## Desorption yield under electronic friction: a rectangular pulse

**Model.** One coordinate with desorption energy $E$ represents an adsorbed H–H or D–D pair in associative desorption from a metal surface. Its temperature $T$ and desorption rate $R$ obey

$$\dot T=\eta\,(T_{\rm el}-T),\qquad R=\eta\,\frac{E}{kT}\,e^{-E/kT}.$$

The low-friction rate is adopted at all $T$. The friction rate $\eta$ is proportional to $1/m$, and the mass ratio is set to 2, so $\eta_{\rm H}=2\eta_{\rm D}$. The yield $Y=\int R\,dt$ equals the desorbed fraction to first order in $Y$.

Everything starts at $T=0$. The electron temperature is $T_p$ for $0<t<\tau$ and zero afterwards. For an electronic heat capacity proportional to temperature, the absorbed fluence $F$ is proportional to $T_p^2$, so $T_p\propto F^{1/2}$. The duration $\tau$ is independent of $F$.

**Closed form.** Let $a=\eta\tau$, $p=E/kT_p$ and $u=E/kT_{\max}$. The adsorbate is hottest at $t=\tau$:

$$T_{\max}=T_p(1-e^{-a}),\qquad u=\frac{p}{1-e^{-a}}.$$

With $y=E/kT$ as integration variable, heating and cooling contribute

$$Y_{\rm heat}=p\int_u^\infty\frac{e^{-y}}{y-p}\,dy=p\,e^{-p}E_1(u-p),\qquad Y_{\rm cool}=\int_u^\infty e^{-y}dy=e^{-u},$$

where $E_1(x)=\int_x^\infty e^{-y}dy/y$. Since $u-p=ue^{-a}$, the sum is

$$Y=e^{-u}\left[1+(e^a-1)G(x)\right],\quad G(x)=x e^xE_1(x),\quad x=ue^{-a}.$$

**Fluence exponent.** At fixed $a$, $u\propto F^{-1/2}$. Using $xG'=(1+x)G-x$,

$$n=\frac{d\ln Y}{d\ln F}=\frac u2-c,\qquad c=\frac{(e^a-1)\,[(1+x)G-x]}{2\,[1+(e^a-1)G]}.$$

The representation $G=\int_0^\infty \frac{x\,e^{-s}}{x+s}\,ds$ gives $G<1$, and Jensen's inequality gives $G>x/(1+x)$. Hence $0<xG'<G$ and $0<c<1/2$, so

$$\frac{u-1}{2}<n<\frac u2 .$$

**Comparison with the general statement.** If $Y=A\,e^{-E/kT_{\max}}$ with $A$ independent of $F$, differentiation gives

$$n=\frac{E}{kT_{\max}}\frac{d\ln T_{\max}}{d\ln F}.$$

Here the last factor is $1/2$, so this estimate is $u/2$. The model's exponent lies below it by $c$, which comes from the fluence dependence of the prefactor. The relative difference $2c/u$ is less than $1/u$ and vanishes as $u\to\infty$.

**Isotope effect.** At equal fluence, with $a_{\rm D}=\eta_{\rm D}\tau$,

$$u_{\rm D}-u_{\rm H}=\frac{p}{2\sinh a_{\rm D}}.$$

The ratio $\rho=Y_{\rm H}/Y_{\rm D}$ has logarithmic slope

$$\frac{d\ln\rho}{d\ln F}=n_{\rm H}-n_{\rm D}<\frac12-\frac{p}{4\sinh a_{\rm D}}.$$

Therefore $\rho$ falls with fluence whenever $p>2\sinh a_{\rm D}$.

**Numbers.** The assumed parameters are $E=$ 1.4 eV, $\tau=$ 1 ps, $\eta_{\rm D}=$ 1 ps⁻¹ and $T_p=$ 3000 K at a reference fluence $F_0$. The results belong to this model.

| $F/F_0$ | Species | $T_{\max}$ (K) | $Y$ | $n$ | $u/2$ |
|---|---|---:|---:|---:|---:|
| 1 | H₂ | 2590 | 0.00877 | 3.00 | 3.13 |
| 1 | D₂ | 1900 | 4.50 × 10⁻⁴ | 4.23 | 4.28 |
| 2 | H₂ | 3670 | 0.0498 | 2.07 | 2.21 |
| 2 | D₂ | 2680 | 0.00532 | 2.97 | 3.03 |

The isotope ratio falls from 19.5 to 9.36 when the fluence doubles. The condition $p>2\sinh a_{\rm D}$ holds throughout this interval, because $p$ decreases with $F$ and still satisfies it at $2F_0$.

Both yields rise with fluence, H₂ stays above D₂, and the vertical gap between the curves, which is the isotope ratio on the logarithmic scale, narrows. The curves show the closed form for $Y$ against $F/F_0$, with $E=$ 1.4 eV, $\tau=$ 1 ps, $\eta_{\rm D}=$ 1 ps⁻¹ and $\eta_{\rm H}=2\eta_{\rm D}$ held fixed, and with $T_p=$ 3000 K at $F_0$.

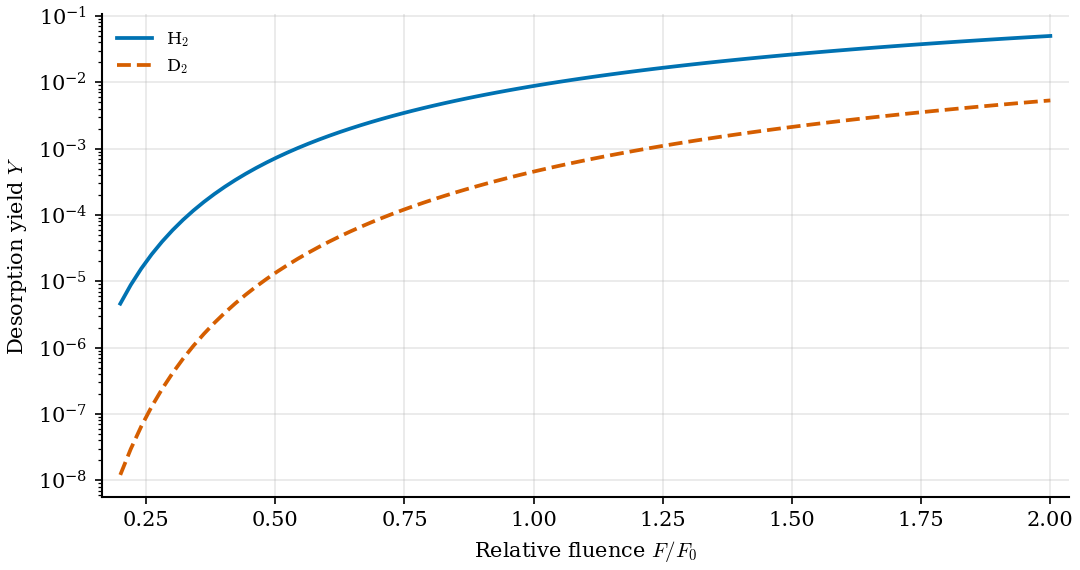

